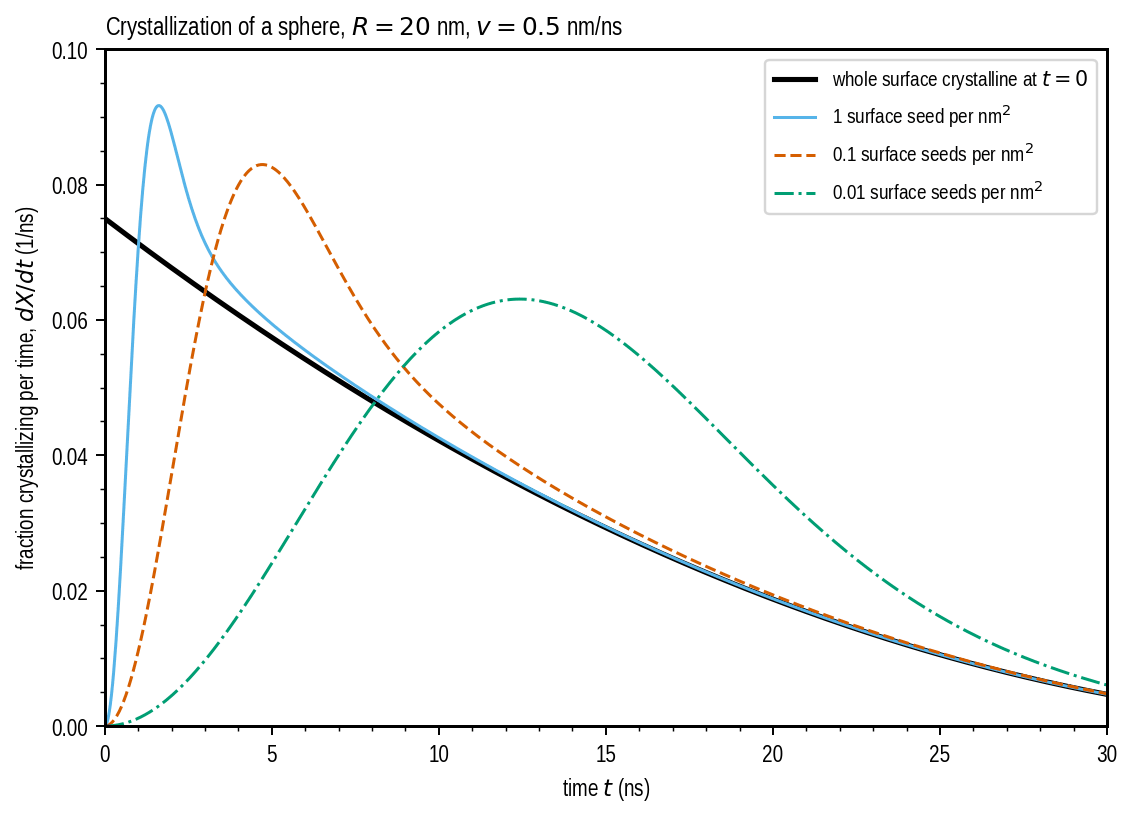

**Figure 1.** Calculated crystallization rate of an amorphous sphere (radius $R=20$ nm, front speed $v=0.5$ nm/ns) for four surface conditions. $X$ is the crystallized volume fraction. Black: the whole surface is crystalline at $t=0$. Coloured: growth starts from point seeds placed at random on the surface, all present at $t=0$, at the areal densities given in the legend; these curves are averages over seed positions. The model assumes constant, isotropic growth and no nucleation inside the sphere. The size and speed are rough typical values for a hot mark in a fast-growing phase-change material.

Every seeded sphere starts more slowly than the sphere with a closed crystalline surface, yet later crystallizes faster (Fig. 1). The excess comes from the shape of the growth front. At constant speed, the rate measures the area $S$ of the interface between crystal and glass, $dX/dt = vS/V$, where $V$ is the volume of the whole sphere. The vertical axis can therefore be read as an area, with the starting point of the black curve, 0.075 ns⁻¹, representing the full surface $4\pi R^2\approx 5000$ nm². No smooth spherical front inside the particle can exceed that level. The light blue curve peaks at about 0.092 ns⁻¹, equivalent to 6200 nm², so its front must be corrugated: crystals growing from neighbouring seeds have met, but their rounded caps still leave ridges of glass between them. The orange maximum passes the same test. The teal maximum does not, and needs a finer one. The area under the teal curve up to its peak gives $X\approx0.4$. A single ball containing the remaining 60% of the volume would have a surface corresponding to $0.075\times0.6^{2/3}\approx0.053$ ns⁻¹, clearly below the peak. Since a ball has the smallest surface for its volume, the glass left in the sparsely seeded particle cannot be a compact round core either.

The extra area lets a seeded sphere catch up, but never overtake. Any point reached from a seed by time $t$ lies within $vt$ of the surface, and a closed front would already have reached it. The crossing of a coloured curve with the black one thus marks the moment when the seeded sphere is furthest behind in $X$; only from there on does the gap close. The time of this crossing is set by the distance between seeds, which scales as $N_s^{-1/2}$ for areal density $N_s$. On a flat surface, each tenfold dilution would delay it by $\sqrt{10}\approx3.2$. Following the three crossings along the black curve gives a factor close to this for the first dilution and a smaller one for the second, where the front has travelled a substantial fraction of $R$ and the surface can no longer be treated as flat.

The excess fades because growth smooths the front. For seeds a distance $d$ apart on a nearly flat surface, the ridge between two caps has a height of about $d^2/(8vt)$ once $vt\gg d$: the caps become flatter as their radii increase. Dense seeding completes this smoothing while most of the sphere is still glass, and the light blue curve settles onto the black one early. The orange curve follows later. With the sparsest seeding, the typical spacing $N_s^{-1/2}=10$ nm is half the sphere radius, so smoothing competes with the consumption of the core itself. At 20 ns the teal rate is still nearly twice the black one. This late excess combines two effects that the rate alone does not separate: the front remains uneven, and its delayed start has left more glass to enclose. The closed-surface rate law is therefore recovered only if the seed spacing is small enough for the front to forget its separate origins well before it nears the centre.